# Cubic crystal-field levels for $J=5/2$ and $J=7/2$

## Premises and conventions

- The ion has an open $4f$ shell with one radial function for all its electrons. $L$, $S$ and $J$ are good quantum numbers.
- Each electron has the potential energy $V(\mathbf r)$ of symmetry $O_h$, produced by charges outside the shell. The axes $x,y,z$ are the fourfold axes.
- $V$ is treated in first order within one multiplet $J$; matrix elements between multiplets are dropped. Energies are measured from the multiplet's centre of gravity.
- Angular momenta are in units of $\hbar$. With $X=J(J+1)$, the states $|m\rangle$ have Condon–Shortley phases: $J_+|m\rangle=\sqrt{X-m(m+1)}\,|m+1\rangle$.

The Stevens operators are

$$O_4^0=35J_z^4-(30X-25)J_z^2+3X^2-6X,\qquad O_4^4=\tfrac12(J_+^4+J_-^4),$$

$$O_6^0=231J_z^6-(315X-735)J_z^4+(105X^2-525X+294)J_z^2-5X^3+40X^2-60X,$$

$$O_6^4=\tfrac12\left[(11J_z^2-X-38)\,O_4^4+O_4^4\,(11J_z^2-X-38)\right].$$

## Problem 1. The cubic Hamiltonian

(a) Reduce the crystal field within a multiplet to two parameters. (b) Find the amplitudes of the potential for six point charges $-Ze$ on the axes at distance $R$.

**Solution.** (a) Expand $V$ in spherical harmonics of rank $k$ and component $q$. Between $f$ orbitals, parity and the triangle rule leave $k=0,2,4,6$. The term $k=0$ is a constant and is dropped. The fourfold axis $z$ leaves $q=0,\pm4$, and the mirror $y\to-y$ selects $\cos4\varphi$.

Cubic symmetry requires each rank to take equal values along $z$ and along $x$. Rank 2 consists of the Legendre polynomial $P_2(\cos\theta)$, with values $1$ and $-\tfrac12$, so its amplitude vanishes. For the other ranks write

$$f_4=8P_4(\cos\theta)+c_4\sin^4\theta\cos4\varphi,$$

$$f_6=16P_6(\cos\theta)+c_6(11\cos^2\theta-1)\sin^4\theta\cos4\varphi.$$

With $P_4(0)=\tfrac38$ and $P_6(0)=-\tfrac5{16}$, the conditions read $8=3+c_4$ and $16=-5-c_6$. Hence $c_4=5$, $c_6=-21$, and

$$V=A_4r^4f_4+A_6r^6f_6 .$$

By the Wigner–Eckart theorem, the sum of $f_k$ over the electrons is proportional, within one multiplet, to the Stevens operator with the same rotational behaviour. Call the constants $\beta_J$ for rank 4 and $\gamma_J$ for rank 6. Then

$$H=B_4(O_4^0+5O_4^4)+B_6(O_6^0-21O_6^4),\tag{1}$$

$$B_4=\beta_JA_4\langle r^4\rangle,\qquad B_6=\gamma_JA_6\langle r^6\rangle.\tag{2}$$

(b) For $r<R$, a charge seen at angle $\vartheta$ from $\mathbf r$ contributes $(Ze^2/4\pi\varepsilon_0)\sum_k r^kP_k(\cos\vartheta)/R^{k+1}$. Put $\mathbf r$ along $z$, where $f_4=8$ and $f_6=16$. The six charges give $\sum P_k=2+4P_k(0)$, which is $\tfrac72$ for $k=4$ and $\tfrac34$ for $k=6$. Therefore

$$A_4=\frac7{16}\frac{Ze^2}{4\pi\varepsilon_0R^5},\qquad A_6=\frac3{64}\frac{Ze^2}{4\pi\varepsilon_0R^7}.\tag{3}$$

## Problem 2. What symmetry fixes

Decompose $J=5/2$ and $J=7/2$ under the cubic double group. Show that the energies are linear in $B_4$ and $B_6$.

**Solution.** A rotation by $\omega$ has the character $\chi_J=\sin[(J+\tfrac12)\omega]/\sin(\omega/2)$. Compare with the three double-valued representations, parity labels omitted:

| | $\omega=0$ | $2\pi/3$ | $\pi/2$ | $\pi$ |
|---|---|---|---|---|
| $\Gamma_6$ | $2$ | $1$ | $\sqrt2$ | $0$ |
| $\Gamma_7$ | $2$ | $1$ | $-\sqrt2$ | $0$ |
| $\Gamma_8$ | $4$ | $-1$ | $0$ | $0$ |
| $J=5/2$ | $6$ | $0$ | $-\sqrt2$ | $0$ |
| $J=7/2$ | $8$ | $1$ | $0$ | $0$ |

Adding rows gives

$$\tfrac52\to\Gamma_7+\Gamma_8,\qquad \tfrac72\to\Gamma_6+\Gamma_7+\Gamma_8 .$$

No representation occurs twice, so symmetry fixes each invariant subspace. By Schur's lemma, $H$ is a multiple of the identity on each. The eigenvectors can thus be chosen independent of $B_4$ and $B_6$, and the energies, being expectation values of (1), are linear in both.

To label a doublet, rotate by $\pi/2$ about $z$, which multiplies $|m\rangle$ by $e^{-i\pi m/2}$:

- A pair built from $m=\pm\tfrac72,\mp\tfrac12$ has trace $2\cos(\pi/4)=\sqrt2$ and is $\Gamma_6$.
- A pair built from $m=\pm\tfrac52,\mp\tfrac32$ has trace $2\cos(3\pi/4)=-\sqrt2$ and is $\Gamma_7$.

## Problem 3. Levels of $J=5/2$

Find all energies and eigenvectors of (1) for $J=5/2$.

**Solution.** An operator of rank $k$ vanishes within a multiplet if $k>2J$. Here $2J=5$, so the $B_6$ term drops out.

With $X=\tfrac{35}4$, the diagonal elements are $O_4^0=60\,(2,-3,1)$ for $|m|=\tfrac12,\tfrac32,\tfrac52$. Four ladder steps give

$$\langle m+4|O_4^4|m\rangle=\frac12\sqrt{\frac{(J-m)!\,(J+m+4)!}{(J+m)!\,(J-m-4)!}},\tag{4}$$

so $\langle\tfrac52|O_4^4|-\tfrac32\rangle=12\sqrt5$. All matrix elements of $H$ are unchanged when every $m$ changes sign, so each block occurs twice.

The states $|\pm\tfrac12\rangle$ have no partner four steps away. They are eigenstates with energy $120B_4$. In the basis $|\pm\tfrac52\rangle,|\mp\tfrac32\rangle$,

$$H=60B_4\begin{pmatrix}1&\sqrt5\\ \sqrt5&-3\end{pmatrix}.$$

The matrix has trace $-2$ and determinant $-8$, hence eigenvalues $2$ and $-4$. The first joins $|\pm\tfrac12\rangle$ to form the quartet:

$$\boxed{E(\Gamma_7)=-240B_4,\qquad E(\Gamma_8)=+120B_4}\tag{5}$$

$$|\Gamma_7,\pm\rangle=\sqrt{\tfrac16}\,|\pm\tfrac52\rangle-\sqrt{\tfrac56}\,|\mp\tfrac32\rangle,$$

$$|\Gamma_8,a\pm\rangle=\sqrt{\tfrac56}\,|\pm\tfrac52\rangle+\sqrt{\tfrac16}\,|\mp\tfrac32\rangle,\qquad |\Gamma_8,b\pm\rangle=|\pm\tfrac12\rangle .$$

The gap is $\Delta=E(\Gamma_8)-E(\Gamma_7)=360B_4$. The doublet lies lower for $B_4>0$ and the quartet for $B_4<0$.

## Problem 4. Levels of $J=7/2$

Repeat for $J=7/2$, using $b_4=60B_4$ and $b_6=NB_6$, where $N=7!/4=$ 1260.

**Solution.** With $X=\tfrac{63}4$, the diagonal elements for $|m|=\tfrac12,\tfrac32,\tfrac52,\tfrac72$ are

$$O_4^0=60\,(9,-3,-13,7),\qquad O_6^0=N\,(-5,9,-5,1).$$

Equation (4) gives $\langle\tfrac72|O_4^4|-\tfrac12\rangle=12\sqrt{35}$ and $\langle\tfrac52|O_4^4|-\tfrac32\rangle=60\sqrt3$. An element of $O_6^4$ is that of $O_4^4$ times the mean of $11m^2-X-38$ over the two states. The means are $15$ and $-7$, so the elements are $180\sqrt{35}$ and $-420\sqrt3$.

In the basis $|\pm\tfrac72\rangle,|\mp\tfrac12\rangle$ the block is $b_4K_4+b_6K_6$, with

$$K_4=\begin{pmatrix}7&\sqrt{35}\\ \sqrt{35}&9\end{pmatrix},\qquad K_6=\begin{pmatrix}1&-3\sqrt{35}\\ -3\sqrt{35}&-5\end{pmatrix}=22\cdot\mathbb 1-3K_4 .$$

$K_4$ has trace $16$ and determinant $28$, hence eigenvalues $14$ and $2$. On the same vectors $K_6$ takes the values $-20$ and $16$.

In the basis $|\pm\tfrac52\rangle,|\mp\tfrac32\rangle$ the block is $b_4K_4'+b_6K_6'$, with

$$K_4'=\begin{pmatrix}-13&5\sqrt3\\ 5\sqrt3&-3\end{pmatrix},\qquad K_6'=\begin{pmatrix}-5&7\sqrt3\\ 7\sqrt3&9\end{pmatrix}=\tfrac15(66\cdot\mathbb 1+7K_4').$$

$K_4'$ has trace $-16$ and determinant $-36$, hence eigenvalues $-18$ and $2$. On the same vectors $K_6'$ takes the values $-12$ and $16$.

The energy $2b_4+16b_6$ occurs in both blocks and belongs to the quartet. The rule of Problem 2 labels the doublets. Writing $E_n$ for the energy of $\Gamma_n$ in this multiplet,

$$\boxed{E_6=14b_4-20b_6,\qquad E_7=-18b_4-12b_6,\qquad E_8=2b_4+16b_6}\tag{6}$$

$$|\Gamma_6,\pm\rangle=\sqrt{\tfrac5{12}}\,|\pm\tfrac72\rangle+\sqrt{\tfrac7{12}}\,|\mp\tfrac12\rangle,\qquad |\Gamma_7,\pm\rangle=\tfrac{\sqrt3}2|\pm\tfrac52\rangle-\tfrac12|\mp\tfrac32\rangle,$$

$$|\Gamma_8,a\pm\rangle=\sqrt{\tfrac7{12}}\,|\pm\tfrac72\rangle-\sqrt{\tfrac5{12}}\,|\mp\tfrac12\rangle,\qquad |\Gamma_8,b\pm\rangle=\tfrac12|\pm\tfrac52\rangle+\tfrac{\sqrt3}2|\mp\tfrac32\rangle .$$

The sum $2E_6+2E_7+4E_8$ vanishes for all $b_4$ and $b_6$, as the choice of energy zero requires.

## Problem 5. Level order for $J=7/2$

Decide which level is lowest. Recover $b_4$ and $b_6$ from two labelled gaps.

**Solution.** From (6),

$$D_1=E_8-E_6=-12b_4+36b_6,\qquad D_2=E_8-E_7=20b_4+28b_6,$$

and $E_7-E_6=-32b_4+8b_6$. The signs of these three differences decide the order:

| Lowest level | Conditions |
|---|---|
| $\Gamma_6$ | $b_6>b_4/3$ and $b_6>4b_4$ |
| $\Gamma_7$ | $b_6<4b_4$ and $b_6>-5b_4/7$ |
| $\Gamma_8$ | $b_6<b_4/3$ and $b_6<-5b_4/7$ |

Solving the two linear equations gives

$$b_4=\frac{9D_2-7D_1}{264},\qquad b_6=\frac{5D_1+3D_2}{264}.$$

Two labelled gaps therefore determine both parameters, signs included.

## Problem 6. $g$ factors of the doublets

Add $H_Z=g_J\mu_BB\,\mathbf n\cdot\mathbf J$ for a magnetic field $B$ along the unit vector $\mathbf n$, with Landé factor $g_J>0$. Work to first order in $B$, for a doublet that coincides with no other level. Define $|g|$ by the splitting $|g|\mu_BB$, and find it for any direction.

**Solution.** Write

$$\mathbf n\cdot\mathbf J=n_zJ_z+\tfrac12(n_x-in_y)J_++\tfrac12(n_x+in_y)J_- .$$

The partners $|+\rangle$ and $|-\rangle$ share no value of $m$, so $J_z$ is diagonal, with elements $\pm\bar m$. The components of one partner differ by four in $m$, so $J_\pm$ have no diagonal elements. The eigenvectors above give:

| Doublet | $\bar m$ | $\langle+\vert J_+\vert-\rangle$ | $\langle+\vert J_-\vert-\rangle$ |
|---|---|---|---|
| $J=\tfrac52$, $\Gamma_7$ | $\tfrac16\cdot\tfrac52-\tfrac56\cdot\tfrac32=-\tfrac56$ | $-\tfrac53$ | $0$ |
| $J=\tfrac72$, $\Gamma_6$ | $\tfrac5{12}\cdot\tfrac72-\tfrac7{12}\cdot\tfrac12=\tfrac76$ | $0$ | $\tfrac73$ |
| $J=\tfrac72$, $\Gamma_7$ | $\tfrac34\cdot\tfrac52-\tfrac14\cdot\tfrac32=\tfrac32$ | $-3$ | $0$ |

In each row one ladder element vanishes and the other has modulus $2|\bar m|$. The matrix of $\mathbf n\cdot\mathbf J$ thus has diagonal elements $\pm\bar mn_z$ and off-diagonal elements of modulus $|\bar m|\sqrt{n_x^2+n_y^2}$. Its eigenvalues are $\pm|\bar m|$ for every $\mathbf n$. The splitting is isotropic, with $|g|=2|\bar m|g_J$:

$$\boxed{J=\tfrac52:\ |g_7|=\tfrac53g_J;\qquad J=\tfrac72:\ |g_6|=\tfrac73g_J,\quad |g_7|=3g_J}\tag{7}$$

These values do not depend on $B_4$ or $B_6$, because the eigenvectors do not.

## Problem 7. The factors of Sm³⁺

Take Sm³⁺ as $4f^5$ in the term given by Hund's rules. Find $g_J$, $\beta_J$ and $\gamma_J$ for its two lowest multiplets.

**Solution.** Five parallel spins in the orbitals $m_l=3,2,1,0,-1$ give $S=\tfrac52$ and $L=5$, the term $^6H$. The shell is less than half full, so $J=\tfrac52$ is lowest and $J=\tfrac72$ is next. With the spin $g$ factor taken as 2,

$$g_J=1+\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)},\qquad g_{5/2}=\frac27,\quad g_{7/2}=\frac{52}{63}.$$

*One electron.* Integrating $P_k$ against $|Y_{3m_l}|^2$ gives, for $|m_l|=0,1,2,3$,

$$\langle P_4\rangle=\tfrac1{33}(6,1,-7,3),\qquad \langle P_6\rangle=\tfrac5{429}(20,-15,6,-1).$$

*The term.* Let $M$ be the eigenvalue of $L_z$. The state with $M=5$ and $M_S=\tfrac52$ is the single determinant above. In it, $\sum\langle P_4\rangle=\tfrac4{33}$ and $\sum\langle P_6\rangle=-\tfrac{25}{429}$.

Within the term, the Wigner–Eckart theorem gives $\sum8P_4=\beta_LO_4^0(L)$ and $\sum16P_6=\gamma_LO_6^0(L)$, where the operators are built from $\mathbf L$ with $X=30$. Their diagonal elements are even in $M$ and fill the first two rows of this table:

| $M$ | 0 | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|---|
| $O_4^0(L)/420$ | 6 | 4 | −1 | −6 | −6 | 6 |
| $O_6^0(L)/(2N)$ | −40 | −12 | 36 | 29 | −48 | 15 |
| $462\,w_M$, $J=\tfrac52$ | 1 | 6 | 21 | 56 | 126 | 252 |
| $495\,w_M$, $J=\tfrac72$ | 0 | 5 | 28 | 84 | 168 | 210 |

The column $M=5$ fixes the constants:

- $\beta_L=8\cdot\tfrac4{33}/(420\cdot6)=$ 3.85 × 10⁻⁴
- $\gamma_L=-16\cdot\tfrac{25}{429}/(2N\cdot15)=$ −2.47 × 10⁻⁵

*The multiplets.* Expand the state $m=J$ in products $|M,\,M_S=J-M\rangle$, with probabilities $w_M$. Since $J_+=L_++S_+$ annihilates this state,

$$\frac{w_{M+1}}{w_M}=\frac{(L-M)(L+M+1)}{(S-J+M+1)(S+J-M)} .$$

The sequence starts at $M=J-S$. Normalising it gives the last two rows of the table.

Now evaluate each axial operator in the state $m=J$ in two ways: with the diagonal elements of Problems 3 and 4, and as the average over $w_M$. This gives

$$60\,\beta_{5/2}=420\cdot\tfrac{13}{14}\,\beta_L,\qquad 420\,\beta_{7/2}=-420\cdot\tfrac{52}{99}\,\beta_L,\qquad N\,\gamma_{7/2}=-2N\cdot\tfrac{34}{11}\,\gamma_L .$$

The rank-6 average for $J=\tfrac52$ is zero, in agreement with the triangle rule. The results are

- $\beta_{5/2}=\tfrac{13}2\beta_L=$ 0.00250
- $\beta_{7/2}=-\tfrac{52}{99}\beta_L=$ −2.02 × 10⁻⁴
- $\gamma_{7/2}=-\tfrac{68}{11}\gamma_L=$ 1.52 × 10⁻⁴

One and the same potential thus gives $B_4$ opposite signs in the two multiplets.

## Problem 8. Sm³⁺ in a model of SmSb

Model SmSb as independent Sm³⁺ ions, each at the centre of a regular octahedron of six Sb neighbours that act as point charges $-Ze$. This geometry is assumed, and so are the parameters: $Z=$ 1.5, $R=$ 0.3 nm, $\langle r^4\rangle=$ 2 $a_0^4$ and $\langle r^6\rangle=$ 10 $a_0^6$, with $a_0$ the Bohr radius. All results below are the model's.

(a) Find the levels of both multiplets and the $g$ factors of the doublets. (b) Find the Zeeman splitting of the ground level at 1 T. (c) Locate the maximum of the zero-field heat capacity of the six $J=\tfrac52$ states.

**Solution.** (a) Equation (3) gives $A_4\langle r^4\rangle=$ 6.10 meV and $A_6\langle r^6\rangle=$ 0.102 meV. Insert these and the factors of Problem 7 into (2):

- For $J=\tfrac52$: $B_4=$ 0.0153 meV.
- For $J=\tfrac72$: $b_4=$ −0.0740 meV and $b_6=$ 0.0195 meV.

Equations (5), (6) and (7) then give the levels, each measured from the centre of its own multiplet:

| Multiplet | Level | Degeneracy | Energy (meV) | $\lvert g\rvert$ |
|---|---|---|---|---|
| $^6H_{5/2}$ | $\Gamma_7$ | 2 | −3.66 | $\tfrac{10}{21}=$ 0.476 |
| $^6H_{5/2}$ | $\Gamma_8$ | 4 | 1.83 | |
| $^6H_{7/2}$ | $\Gamma_6$ | 2 | −1.43 | $\tfrac{52}{27}=$ 1.93 |
| $^6H_{7/2}$ | $\Gamma_8$ | 4 | 0.165 | |
| $^6H_{7/2}$ | $\Gamma_7$ | 2 | 1.10 | $\tfrac{52}{21}=$ 2.48 |

The gap in the ground multiplet is $\Delta=$ 5.49 meV, or $\Delta/k_B=$ 63.7 K.

The lowest level of each multiplet follows from signs alone. For any $Z>0$, both $A_4$ and $A_6$ are positive. Then $B_4>0$ in $J=\tfrac52$, so $\Gamma_7$ is the ground level. In $J=\tfrac72$ we have $b_4<0<b_6$, so $\Gamma_6$ is lowest by Problem 5.

The order of the other two levels depends on the ratio

$$\frac{b_6}{|b_4|}=\frac94\,\frac{\gamma_{7/2}}{|\beta_{7/2}|}\,\frac{\langle r^6\rangle}{\langle r^4\rangle R^2},$$

from which $Z$ has cancelled. Its value is 0.264, below $\tfrac57$. Hence $D_2<0$, and $\Gamma_8$ lies below $\Gamma_7$.

The energies $E_n/|b_4|$ of the three $J=\tfrac72$ levels, from (6), are plotted against $b_6/|b_4|$ at fixed $b_4<0$. The quartet crosses $\Gamma_6$ at $-\tfrac13$ and $\Gamma_7$ at $\tfrac57$. The model's value, 0.264, lies between these crossings, where the ascending order is $\Gamma_6$, $\Gamma_8$, $\Gamma_7$.

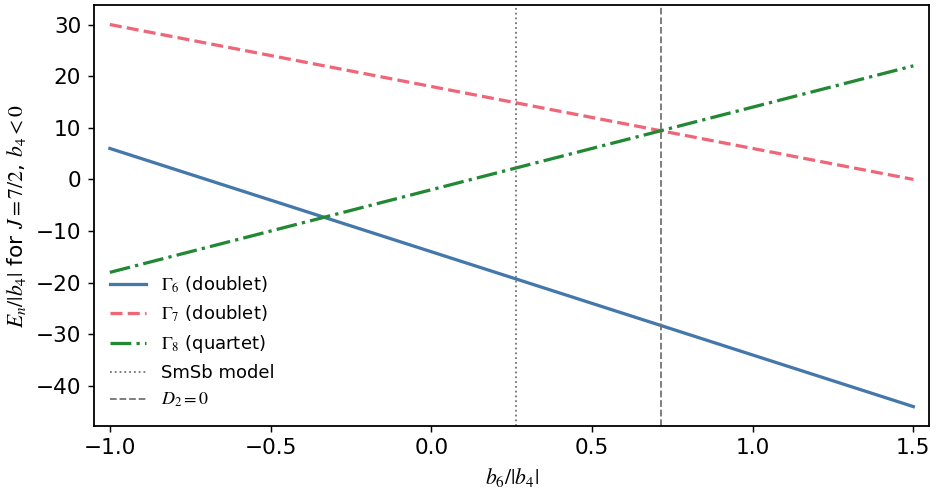

(b) To first order in the field, the ground doublet splits by $\tfrac{10}{21}\mu_BB=$ 0.0276 meV in any direction. Its two states carry moments of $\pm\tfrac5{21}\mu_B$ along the field.

(c) With $\xi=\Delta/k_BT$ and energies counted from $\Gamma_7$, the partition function is $Q=2+4e^{-\xi}$. The heat capacity per ion is

$$\frac C{k_B}=\xi^2\frac{d^2\ln Q}{d\xi^2}=\frac{2\xi^2e^\xi}{(e^\xi+2)^2}.$$

Setting $d\ln C/d\xi=0$ gives

$$\frac2\xi=\frac{e^\xi-2}{e^\xi+2}.$$

For $\xi>0$ the left side falls from infinity to zero while the right side rises towards 1, so there is one root, $\xi=$ 2.65. Since $C$ vanishes at both ends of the range, this root is the maximum. The model's heat capacity peaks at $T=$ 24.0 K, where $C=$ 0.762 $k_B$ per Sm³⁺ ion.